# Substrate-current lifetime law: solution key

## Question

An n-channel high-voltage lateral silicon transistor is held at 300 K. Hot electrons in its peak-field region create electron-hole pairs, whose holes form the substrate current, and they also create interface traps. Its lifetime $\tau$ is the time at which the trap density reaches a fixed value $N_c$.

The same transistor is considered in two bias states. The readings are data of the exercise.

| Quantity | State 1, stress | State 2, use |
|---|---|---|
| Drain current $I_d$ | 12 mA | 4 mA |
| Substrate current $I_{sub}$ | 0.12 mA | 0.004 mA |
| Lifetime $\tau$ | 18000 s | to be found |

A plot of $\ln(\tau I_d/W)$ against $\ln(I_{sub}/I_d)$, with $W$ the channel width, has slope $-m$ with $m$ = 3. The required lifetime in state 2 is 2 × 10⁸ s.

**(a)** Derive the dependence of $\tau$ on $W$, $I_d$ and $I_{sub}$ in the lucky-electron model.

**(b)** Find the lifetime in state 2 and decide whether the requirement is met.

**(c)** Find the lowest trap-creation energy that is compatible with $m$ and the band gap of silicon.

## Conventions and premises

Currents, the field $E$ and the elementary charge $q$ are positive magnitudes. Energies $\phi$ are kinetic energies above the conduction-band edge. The mean free path is $\lambda$, and $u=q\lambda E$ is the energy gained over one mean free path.

1. Pair creation needs the energy $\phi_i$ and trap creation needs $\phi_{it}$. Both processes share the same $\lambda$ and the same peak field $E$, and $E$ is uniform over the flight distance.
2. The electron current entering the peak-field region equals $I_d$ and is spread evenly over $W$.
3. The prefactors $A_i$ and $A_t$ of the two processes, defined below, do not depend on bias or width.
4. The trap density $N$ starts from zero and grows as $dN/dt=R\,f(N)$. Here $R$ is the initial creation rate per area, and $f$ is a positive function of $N$ alone with $f(0)=1$.

## Wrong attempt

**This attempt is wrong. Its lifetime law and its verdict are both false.**

> **W1.** An electron reaches the energy $\phi$ with probability $e^{-\phi/u}$.
>
> **W2.** The bias acts through the exponentials, so $I_d$ and $W$ can be put into constants $a$ and $b$:
> $$R=a\,e^{-\phi_{it}/u},\qquad I_{sub}=b\,e^{-\phi_i/u}.$$
>
> **W3.** The time to a fixed trap density is $\tau=G/R$, with $G$ fixed by $N_c$. Eliminating $u$ gives
> $$\tau=\frac{G}{a}\left(\frac{I_{sub}}{b}\right)^{-m}=B\,I_{sub}^{-m},\qquad m=\frac{\phi_{it}}{\phi_i}.$$
>
> **W4.** With $B$ the same in both states,
> $$\tau_2=\tau_1\left(\frac{I_{sub,1}}{I_{sub,2}}\right)^{m}.$$
> This gives 4.86 × 10⁸ s, so the transistor meets the requirement.

## The symptom

Place two identical transistors side by side, connect them in parallel and apply the same voltages to both. Neither influences the other. The pair is one transistor of width $2W$, with drain current $2I_d$ and substrate current $2I_{sub}$.

Each half has the same field and the same current per width as before. Each half therefore reaches $N_c$ at the same time as before, and the lifetime of the pair equals that of one transistor.

The law in W3 with a fixed $B$ says otherwise. Doubling $I_{sub}$ multiplies its lifetime by $2^{-m}$, which is 0.125 here. A law that shortens the life of a transistor because an independent copy stands next to it contradicts the premises.

## The faulty line

The fault is in **W2**. Comparison with the premises shows what the two "constants" contain:

$$a=A_t\frac{I_d}{W},\qquad b=A_i I_d .$$

Insert them into the coefficient of W3:

$$B=\frac{G\,b^m}{a}=\frac{G A_i^m}{A_t}\,W I_d^{\,m-1}.$$

Thus $B$ has one value for both states if and only if $W I_d^{\,m-1}$ has. Here $W$ is the same, $m$ differs from 1, and the drain current changes by a factor of 3. Line W4 therefore uses a coefficient calibrated in state 1 that does not belong to state 2.

## Mended derivation, part (a)

**Step 1: the lucky flight.** Collisions occur at random with the mean spacing $\lambda$, so the free path $s$ has the probability density $e^{-s/\lambda}/\lambda$. To gain $\phi$ from the field, an electron starting at the band edge must fly the distance $d=\phi/(qE)$ without a collision. The probability is

$$P(\phi)=\int_d^\infty \frac{e^{-s/\lambda}}{\lambda}\,ds=e^{-d/\lambda}=e^{-\phi/(q\lambda E)}=e^{-\phi/u}.$$

**Step 2: the substrate current.** The number of collected holes per entering electron is $A_iP(\phi_i)$. Multiplication by the supply of electrons gives

$$I_{sub}=A_i I_d\,e^{-\phi_i/u}.$$

The ratio $I_{sub}/I_d$ thus measures the field. The substrate current alone mixes the field with the supply.

**Step 3: the trap-creation rate.** Traps are counted per area of interface, so their rate contains the current per width:

$$R=A_t\frac{I_d}{W}\,e^{-\phi_{it}/u}.$$

This is the separate factor $I_d/W$ that W2 lost.

**Step 4: the time to a fixed trap density.** Separate the variables in $dN/dt=R f(N)$. At constant bias $R$ is constant in time, hence

$$R\,\tau=\int_0^{N_c}\frac{dN}{f(N)}\equiv G .$$

The number $G$ depends on the criterion $N_c$ and on $f$, but not on bias or width. Therefore

$$\tau=\frac{G}{A_t}\,\frac{W}{I_d}\,e^{\phi_{it}/u}.$$

**Step 5: elimination of the field.** Step 2 gives $e^{-\phi_i/u}=I_{sub}/(A_iI_d)$. Raise both sides to the power $-m$ with $m=\phi_{it}/\phi_i$:

$$e^{\phi_{it}/u}=\left(\frac{I_{sub}}{A_iI_d}\right)^{-m}.$$

Insertion into Step 4 gives the lifetime law

$$\boxed{\;\tau=C\,\frac{W}{I_d}\left(\frac{I_{sub}}{I_d}\right)^{-m},\qquad m=\frac{\phi_{it}}{\phi_i},\qquad C=\frac{G A_i^m}{A_t}\;}$$

Since $I_{sub}/I_d$ is a pure number, $C$ has the dimension of charge per length. An equivalent form is

$$\tau=C\,W\,I_d^{\,m-1}\,I_{sub}^{-m}.$$

**Check by width.** Replace $W$, $I_d$ and $I_{sub}$ by $kW$, $kI_d$ and $kI_{sub}$. The powers of $k$ add to $1+(m-1)-m=0$, so $\tau$ is unchanged. The symptom has gone.

**Check by supply.** Keep $W$ and the field, and multiply the electron supply by $k$. Then $I_d$ and $I_{sub}$ both grow by $k$, and the law gives $\tau/k$. This agrees with Step 3, where $k$ times as many electrons create traps $k$ times as fast.

**Check by a growth law.** Take $f(N)=1/(1+N/N_1)$, in which growth slows as traps accumulate. The solution with $N(0)=0$ is

$$N(t)=N_1\left(\sqrt{1+\frac{2Rt}{N_1}}-1\right).$$

Setting $N=N_c$ gives $R\tau=N_c+N_c^2/(2N_1)$, which equals $\int_0^{N_c}(1+N/N_1)\,dN$. The growth is not linear in time, yet $\tau$ is inversely proportional to $R$, as Step 4 requires.

## Mended result, part (b)

The width and $C$ are common to both states. The ratio of the two lifetimes is

$$\frac{\tau_2}{\tau_1}=\frac{I_{d,1}}{I_{d,2}}\left(\frac{I_{sub,1}/I_{d,1}}{I_{sub,2}/I_{d,2}}\right)^{m}.$$

The ratio $I_{sub}/I_d$ is 0.0100 under stress and 0.00100 in use. The first factor on the right is 3, and the second is 1000. The lifetime in state 2 is

**$\tau_2$ = 5.40 × 10⁷ s.**

This is below the required 2 × 10⁸ s. **The transistor does not meet the requirement.**

**Check through the fields.** Assume $\phi_i$ = 1.2 eV and $A_i$ = 2 for the model transistor, so that $\phi_{it}=m\phi_i$ = 3.60 eV. Step 2 gives

$$u=\frac{\phi_i}{\ln(A_iI_d/I_{sub})},$$

which is 0.226 eV under stress and 0.158 eV in use. With these values, Step 3 makes the trap-creation rate under stress 3000 times the rate in use. The lifetime ratio $\tau_2/\tau_1$ from the boxed law is 3000, the same number. The assumed $\phi_i$ and $A_i$ cancel from the projection because $m$ is given.

## Size of the error

Divide the result of W4 by the mended one:

$$\frac{\tau_2^{wrong}}{\tau_2}=\left(\frac{I_{d,1}}{I_{d,2}}\right)^{m-1}.$$

The wrong attempt overstates the lifetime by a factor of **9**. Two omissions with opposite effects make up this factor:

- Writing $I_{sub}$ in place of $I_{sub}/I_d$ overstates the lifetime by $(I_{d,1}/I_{d,2})^m$, which is 27.
- Dropping $W/I_d$ understates it by $I_{d,1}/I_{d,2}$, which is 3.

Restoring one of the two factors without the other does not mend the law.

**Spread of the exponent.** The table repeats the projection for exponents on both sides of the given one.

| $m$ | Mended $\tau_2$ (s) | Wrong $\tau_2$ (s) | Overstatement |
|---|---|---|---|
| 2.8 | 3.41 × 10⁷ | 2.46 × 10⁸ | 7.22 |
| 3 | 5.40 × 10⁷ | 4.86 × 10⁸ | 9 |
| 3.2 | 8.56 × 10⁷ | 9.60 × 10⁸ | 11.2 |

Both projections rise with $m$, because the bases of their powers exceed 1. The mended lifetime at the largest $m$ is still below the requirement, and the wrong lifetime at the smallest $m$ is still above it. Across this whole interval of $m$, the slip turns a failure into a pass.

The plot below shows both projections against $m$, with the currents of the two states and the stress lifetime held at their given values. The wrong law reaches the required lifetime at $m$ = 2.74, the mended law only at $m$ = 3.57. Between these two exponents the laws give opposite verdicts.

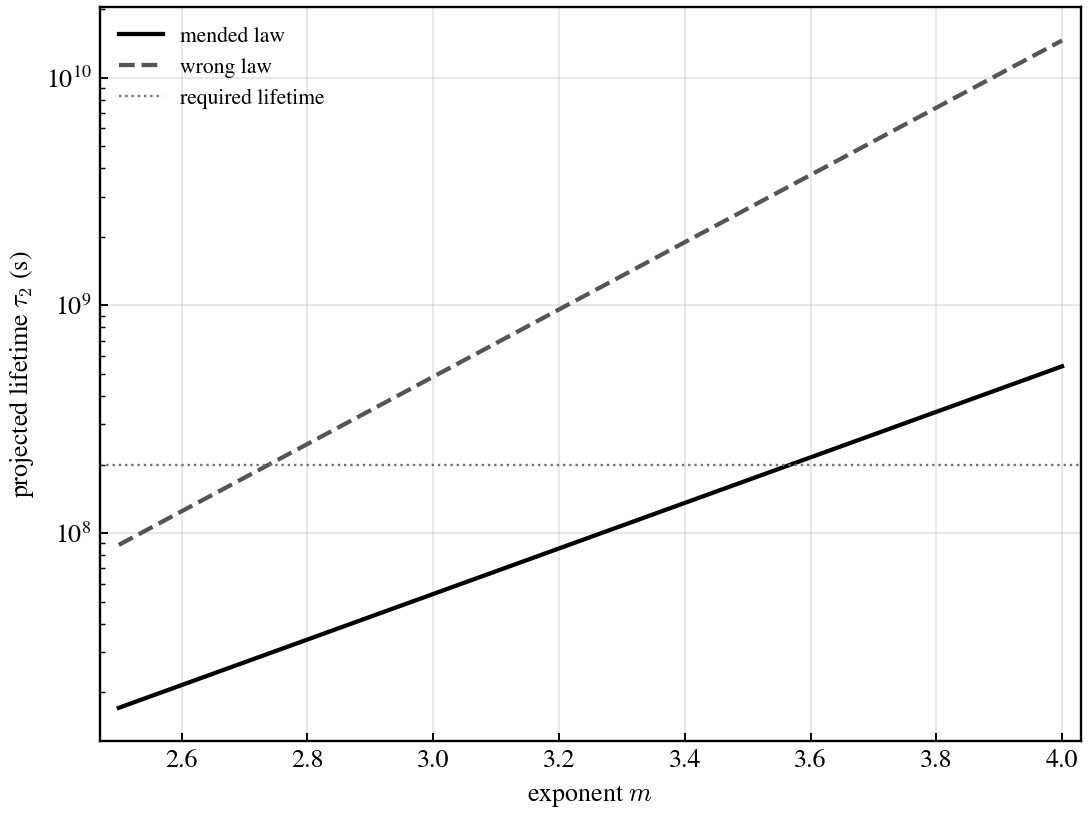

**Transfer to another width.** Let the transistor in use be 5 times as wide as the stressed one, at the voltages of state 2. Its currents are then 5 times those listed for state 2. For general widths the error is

$$\frac{\tau_2^{wrong}}{\tau_2}=\frac{W_1}{W_2}\left(\frac{I_{d,1}}{I_{d,2}}\right)^{m-1}.$$

The mended lifetime remains 5.40 × 10⁷ s. The wrong law gives 3.89 × 10⁶ s, which is too short by a factor of 13.9. The slip can therefore err in either direction.

**A fitted slope does not repair the slip.** Suppose that the correct lifetimes of the original transistor in both states are known, and that $\tau=B\,I_{sub}^{-m'}$ is forced through them. The slope is

$$m'=\frac{\ln(\tau_2/\tau_1)}{\ln(I_{sub,1}/I_{sub,2})}=m-(m-1)\frac{\ln(I_{d,1}/I_{d,2})}{\ln(I_{sub,1}/I_{sub,2})}.$$

Here $m'$ = 2.35. This number depends on how the drain current changes between the chosen states, so it is not the energy ratio $\phi_{it}/\phi_i$.

## Part (c)

Pair creation leaves two electrons in the conduction band and one hole in the valence band. The initial state has one conduction electron with kinetic energy $\phi_i$. If no phonon is absorbed and the band energies are those of bulk silicon, energy conservation requires at least the band gap:

$$\phi_i\ge E_g .$$

With $\phi_{it}=m\phi_i$ it follows that

$$\phi_{it}\ge mE_g .$$

The compiled value for silicon at 300 K is $E_g$ = 1.12 eV (Wing 2021). The bound is **$\phi_{it}\ge$ 3.36 eV** for the given $m$. It is a bound within the lucky-electron model, since it uses the identification of $m$ with the energy ratio. The value of $\phi_i$ assumed in part (b) satisfies $\phi_i\ge E_g$.